# Minimum driving force for nucleating a silicide

A new silicide reaches a required nucleation rate once its free energy gain per volume exceeds a threshold. The six problems below derive this threshold for a spherical nucleus, extend it to a lens at a reacting interface, and apply both forms to a model of IrSi$_3$ growing from IrSi and Si near 950 °C.

**Conventions and premises**

- $g>0$ is the Gibbs free energy released per volume of product, at fixed temperature and pressure. It does not depend on the size of the nucleus.
- $s$ is the energy per area of the interface between the nucleus and its surroundings. It is isotropic and has the same value towards both reactants.
- Elastic strain energy is set to zero, and the reactants keep their compositions.
- $W$ is the reversible work of forming a nucleus, and $W^*$ is its value at the barrier.
- The steady nucleation rate is $I=I_0\,e^{-W^*/kT}$, with $k$ the Boltzmann constant. The prefactor $I_0$ contains the attachment kinetics and does not depend on $g$ or $s$.
- $I_\text{req}$ is the required rate, with $0<I_\text{req}<I_0$, and $N=\ln(I_0/I_\text{req})$.

## Problem 1: From the reaction to the driving force

IrSi$_3$ forms by

$$\text{IrSi}+2\,\text{Si}\rightarrow\text{IrSi}_3 .$$

Express $g$ through molar free energies. Which formation free energies enter, and what changes if the data are quoted per mole of atoms?

### Solution

Let $\mu$ be the Gibbs free energy per mole of formula units. One mole of product changes the free energy by

$$\Delta G_r=\mu(\text{IrSi}_3)-\mu(\text{IrSi})-2\mu(\text{Si}).$$

This mole occupies the molar volume $V_m$ of IrSi$_3$, so

$$g=-\frac{\Delta G_r}{V_m}.$$

Take pure solid Si at the same temperature as the reference state for silicon. Its formation free energy is then zero, and

$$\Delta G_r=\Delta G_f(\text{IrSi}_3)-\Delta G_f(\text{IrSi}).$$

The driving force is therefore a difference between two formation free energies. Using $\Delta G_f(\text{IrSi}_3)$ alone would describe a reaction that starts from elemental iridium.

A formula unit of IrSi$_3$ holds four atoms. Per mole of product atoms, both $\Delta G_r$ and $V_m$ are divided by 4, and $g$ is unchanged. Dividing one of them and not the other puts $g$ wrong by a factor of 4.

## Problem 2: The barrier for a sphere

A spherical nucleus of radius $r$ forms. Find its critical radius and the barrier $W^*$.

### Solution

The interface costs $4\pi r^2 s$, and the volume releases $\tfrac{4}{3}\pi r^3 g$:

$$W(r)=4\pi r^2 s-\tfrac{4}{3}\pi r^3 g .$$

The derivative is

$$W'(r)=8\pi r s-4\pi r^2 g=4\pi r\,(2s-rg).$$

It is positive for $r<2s/g$ and negative for $r>2s/g$. The maximum therefore lies at

$$r^*=\frac{2s}{g}.$$

Insert this radius:

$$W^*=\frac{16\pi s^3}{g^2}-\frac{32\pi s^3}{3g^2}=\frac{16\pi s^3}{3g^2}.$$

Below $r^*$ growth raises the free energy; above $r^*$ growth lowers it.

## Problem 3: The minimum driving force

Find the smallest $g$ for which the nucleation rate reaches $I_\text{req}$.

### Solution

The condition $I\ge I_\text{req}$ reads

$$I_0\,e^{-W^*/kT}\ge I_\text{req}.$$

Taking logarithms gives

$$W^*\le NkT .$$

The required rate thus sets the highest barrier that can be allowed. With the barrier of the sphere,

$$\frac{16\pi s^3}{3g^2}\le NkT .$$

Both sides are positive, so this is equivalent to

$$g\ge g_\text{min}=\sqrt{\frac{16\pi s^3}{3NkT}} .$$

For the units, $s^3$ carries J$^3$/m$^6$ and $kT$ carries J. The root therefore carries J/m$^3$, as a free energy per volume must.

At fixed $N$ and $T$ the threshold scales as $s^{3/2}$. Doubling the interface energy multiplies it by $2\sqrt2$. A product with a positive $g$ below $g_\text{min}$ is thermodynamically favoured over its reactants, yet nucleates more slowly than required.

## Problem 4: How sharp is the threshold?

Keep $s$, $T$ and $I_0$ fixed and vary $g$. Express the rate through $g/g_\text{min}$, and find its logarithmic slope at the threshold.

### Solution

The barrier varies as $1/g^2$ and equals $NkT$ at $g=g_\text{min}$. Hence

$$\frac{W^*}{kT}=N\left(\frac{g_\text{min}}{g}\right)^2 .$$

Since $I_0=I_\text{req}\,e^{N}$, the rate is

$$\frac{I}{I_\text{req}}=\exp\left\{N\left[1-\left(\frac{g_\text{min}}{g}\right)^2\right]\right\}.$$

Differentiation gives

$$\frac{d\ln I}{d\ln g}=2N\left(\frac{g_\text{min}}{g}\right)^2,$$

which equals $2N$ at the threshold. A small relative change in driving force is thus multiplied by $2N$ in the logarithm of the rate. The larger the ratio $I_0/I_\text{req}$, the sharper the threshold.

## Problem 5: A lens at the IrSi/Si interface

The reaction needs both IrSi and Si, so let the nucleus form at their flat interface, whose energy per area is $s_0$, with $0\le s_0<2s$. The nucleus is a symmetric lens made of two spherical caps with radius of curvature $r$. Each cap meets the plane of the interface at an angle $\theta$, measured inside the nucleus. Find $\theta$ and the new threshold.

### Solution

**Geometry.** Write $c=\cos\theta$ and $p=2-3c+c^3$. The centre of a cap's sphere lies a distance $rc$ from the plane, so the volume of one cap is

$$\int_{rc}^{r}\pi(r^2-z^2)\,dz=\frac{\pi r^3}{3}\,p .$$

Its curved area is $2\pi r^2(1-c)$. The lens removes a disc of area $\pi r^2(1-c^2)$ from the original interface.

**Shape.** Let $\kappa=s_0/(2s)$. The net interface energy of the lens is

$$E=\pi s r^2 q,\qquad q=4(1-c)-2\kappa(1-c^2).$$

At fixed lens volume $2\pi r^3p/3$, the radius obeys $r^2\propto p^{-2/3}$, so the best shape minimises $q\,p^{-2/3}$. With $p=(1-c)^2(2+c)$, the derivative simplifies to

$$\frac{d}{dc}\left(q\,p^{-2/3}\right)=4(c-\kappa)(1-c)^2p^{-5/3}.$$

It changes from negative to positive at $c=\kappa$. The energy is therefore lowest at

$$\cos\theta=\frac{s_0}{2s}.$$

**Barrier.** Insert $s_0=2sc$ into the work of formation:

$$W=4\pi r^2s(1-c)-2\pi r^2sc(1-c^2)-\frac{2\pi r^3}{3}\,p\,g .$$

The two interface terms add up to $2\pi r^2s\,p$. Therefore

$$W=f\left(4\pi r^2s-\tfrac{4}{3}\pi r^3g\right),\qquad f=\frac{2-3c+c^3}{2}.$$

The bracket is the work for a sphere. The critical radius of curvature remains $2s/g$, and the barrier is multiplied by $f$. The condition $W^*\le NkT$ now gives

$$g_\text{min}^\text{lens}=\sqrt f\;g_\text{min}=\sqrt{\frac{16\pi s^3f}{3NkT}} .$$

For $s_0=0$ the angle is 90° and $f=1$, which restores the sphere. Since $df/dc=-\tfrac32(1-c^2)<0$ for $0\le c<1$, a larger $s_0$ at fixed $s$ lowers the threshold. The energy of the interface that the nucleus removes pays for part of the new one.

At an interface, $I_0$ and $I_\text{req}$ are rates per area. Their ratio remains a pure number, so $N$ keeps its definition.

## Problem 6: IrSi$_3$ from IrSi near the given temperature

An IrSi/Si couple is held at 950 °C. The required rate is 10⁶ cm$^{-2}$ s$^{-1}$. Use a model with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Interface energy of the nucleus, $s$ | 0.3 J/m$^2$ |
| Energy of the IrSi/Si interface, $s_0$ | 0.3 J/m$^2$ |
| Prefactor, $I_0$ | 10²³ cm$^{-2}$ s$^{-1}$ |
| Molar volume of IrSi$_3$, $V_m$ | 30 cm$^3$/mol |
| Reaction free energy gain, $-\Delta G_r$ | 20 kJ/mol |

Does IrSi$_3$ reach the required rate as a sphere, and does it as a lens? Does the answer change between 900 °C and 1000 °C?

### Solution

**Allowed barrier.** With 0 °C at 273.15 K, the absolute temperature is 1223.15 K, and

$$N=\ln\frac{I_0}{I_\text{req}}$$

equals 39.1. The highest barrier allowed is $NkT$ = 4.13 eV.

**Sphere.** The threshold is $g_\text{min}$ = 827 J/cm$^3$. Multiplication by $V_m$ turns it into 24.8 kJ per mole of IrSi$_3$. The assumed gain of 20 kJ/mol is smaller, so the sphere misses the required rate.

**Lens.** The interface energies give $\cos\theta$ = 0.500 and $f$ = 0.312. The threshold falls to 462 J/cm$^3$, or 13.9 kJ/mol. The assumed gain exceeds it, so the lens meets the requirement. At this threshold the critical radius of curvature is 1.30 nm.

**Rates.** The assumed gain corresponds to $g$ = 667 J/cm$^3$. The same prefactor then gives 6.7 × 10⁻⁴ cm$^{-2}$ s$^{-1}$ for the sphere and 6.6 × 10¹⁴ cm$^{-2}$ s$^{-1}$ for the lens. These values lie on opposite sides of the required rate.

The barrier $W^*$ is plotted against the reaction free energy gain $-\Delta G_r$ for the sphere and the lens, with the temperature fixed at 950 °C, $s$ at 0.3 J/m$^2$, $s_0$ at 0.3 J/m$^2$ and $V_m$ at 30 cm$^3$/mol. Each curve meets the highest allowed barrier $NkT$ at its own threshold. The assumed gain of 20 kJ/mol lies between the two crossings, where the lens is below the allowed barrier and the sphere is above it.

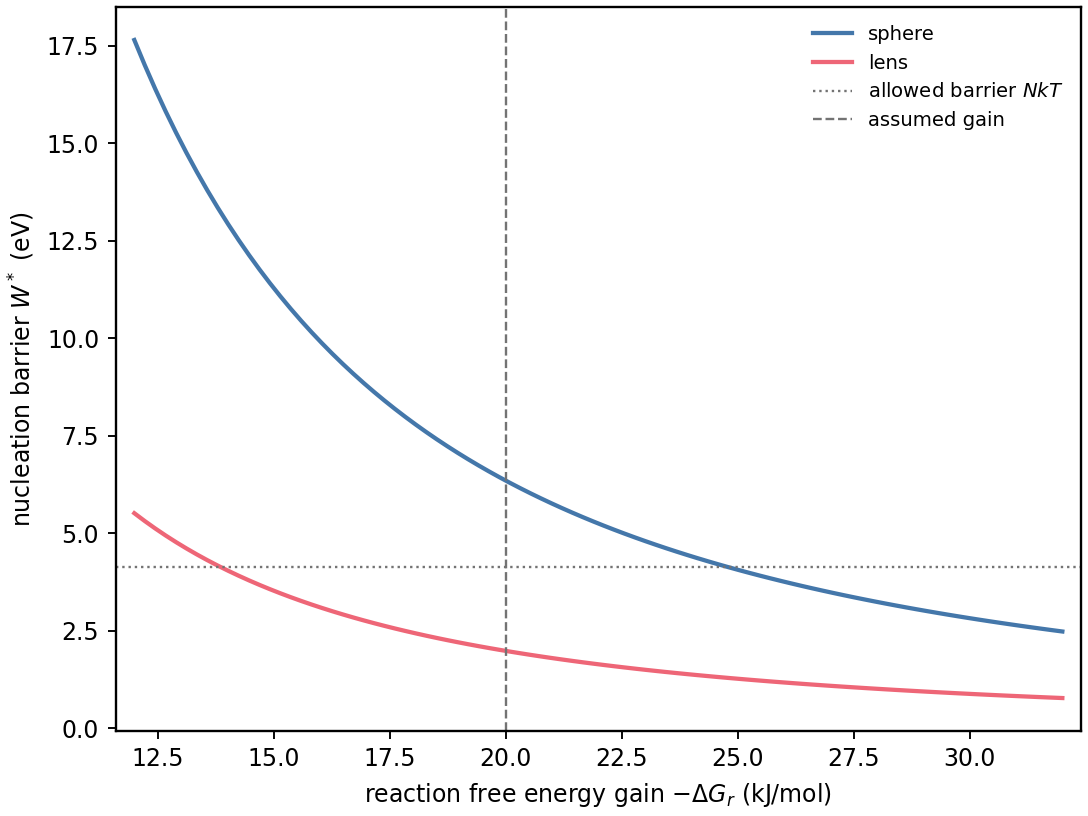

Problem 4 gives the sharpness for either shape, each with its own threshold. At 0.9 times the threshold driving force, the rate is 1.0 × 10⁻⁴ times the required one.

**Temperature window.** Hold $s$, $s_0$, $V_m$ and $N$ fixed. Both thresholds then vary as $T^{-1/2}$:

| Temperature (°C) | Sphere threshold (kJ/mol) | Lens threshold (kJ/mol) |
|---|---|---|
| 900 | 25.3 | 14.2 |
| 950 | 24.8 | 13.9 |
| 1000 | 24.3 | 13.6 |

With $-\Delta G_r$ also held at 20 kJ/mol, the gain lies between the two thresholds throughout this window. The answer is the same at each temperature: the model nucleates IrSi$_3$ at the required rate as a lens on the IrSi/Si interface, but not as a sphere.